**The need.** A silicon transistor is so short that electrons cross it without scattering. At 300 K you have 120 mV between drain and source, series resistances already deducted. At that voltage the current must reach at least 90 percent of its saturation value. Within this limit you want as much current as possible, so you want a high electron density $n$ at the top of the energy barrier between source and drain. The gate is readjusted so that $n$ stays fixed while the drain voltage $V_D$ changes. Which $n$ do you choose?

**Follow an electron from the drain.** It leaves the drain contact, climbs to the barrier top and runs on into the source. Nothing scatters it, so at the top every electron moving towards the source has this history. Together they form the drain stream, with density $n_-$.

Our electron harms the current twice. It carries charge the wrong way, and it takes a place in the fixed density that a source electron could have held. If both streams move at the same speed, the current is the fraction $1-2n_-/n$ of saturation.

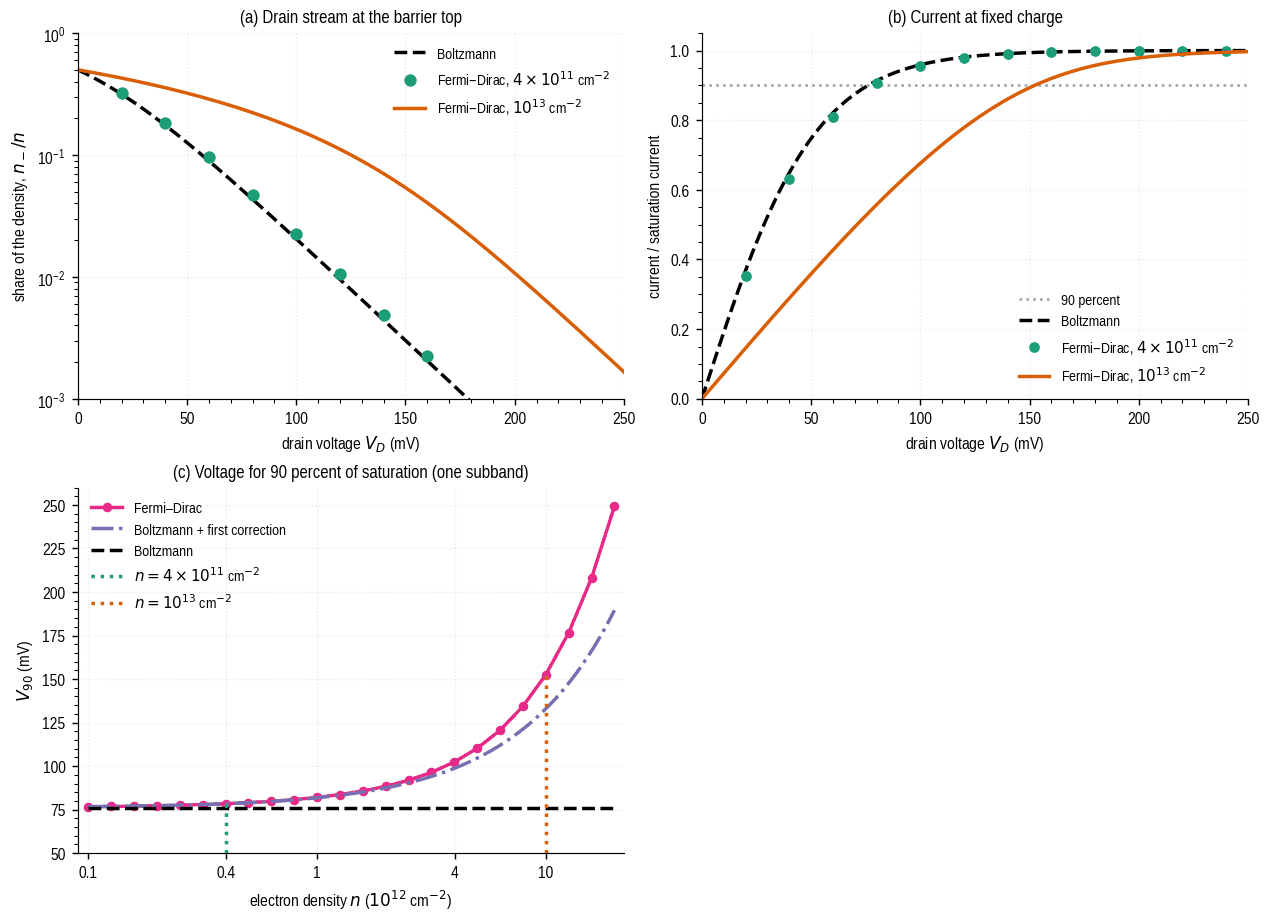

Set this fraction to 0.9 and find the resulting share on the dashed line in panel (a). The voltage below it is where the dashed curve in panel (b) meets the grey line. Now do the reverse for the orange curve: start at its crossing with the grey line in (b) and carry that voltage back to (a). You arrive at practically the same share, although at this density the two streams no longer have equal mean speeds. The tolerated share of drain electrons has hardly changed; the voltage needed to get down to it has doubled.

**Why is our electron harder to stop in a crowd?** At low density, the states at the barrier top lie well above the drain's Fermi level. Only the thermal tail reaches them, and once the drain stream is small, each further 60 mV cuts it about tenfold. At $10^{13}\ \mathrm{cm^{-2}}$ the drain's Fermi level starts above the barrier top, and the lowest states there are nearly full. Lowering that level first takes it through filled states, so our electron still gets across. The barrier also sinks, to let the source replace the drain electrons that are lost, and this lengthens the way down. Only towards the right edge of (a) does the orange curve become about as steep as the straight part of the dashed one.

**Choose the density.** Panel (c) gives $V_{90}$, the drain voltage for 90 percent of saturation. Lay a ruler across it at 120 mV. Neighbouring magenta markers differ in density by a factor of 1.26, so you can count from the orange dotted line at $10^{13}\ \mathrm{cm^{-2}}$:

- Two markers to the left, $n=10^{13}/1.26^2\approx6.3\times10^{12}\ \mathrm{cm^{-2}}$. This marker sits on your ruler, with nothing to spare.
- Three markers to the left, $n=10^{13}/1.26^3\approx5.0\times10^{12}\ \mathrm{cm^{-2}}$. This one lies clearly below.

Use the magenta curve for this decision. The dash-dotted one keeps only the first correction for crowding and meets the ruler near $8\times10^{12}\ \mathrm{cm^{-2}}$, where the full calculation already asks for more than 130 mV.

**Choice: $n=5.0\times10^{12}\ \mathrm{cm^{-2}}$.** The margin is about 10 mV in drain voltage. Expressed as density, $n$ may come out about a quarter too high before the requirement fails.

**What the choice buys.** Compare it with the teal dotted line at $4\times10^{11}\ \mathrm{cm^{-2}}$. The density is 12.5 times larger, and the saturation current grows by more than that, because crowding pushes electrons into faster states. The required voltage rises only from about 78 to about 110 mV, a factor of 1.4.

**Where the margin applies.** The calculation puts all electrons in one subband and keeps $n$ fixed. With a constant gate voltage, the drain can also pull the barrier down, so that the current keeps rising and has no plateau from which to count 90 percent. The 10 mV do not cover that case: there you must first state the drain voltage at which the reference current is taken.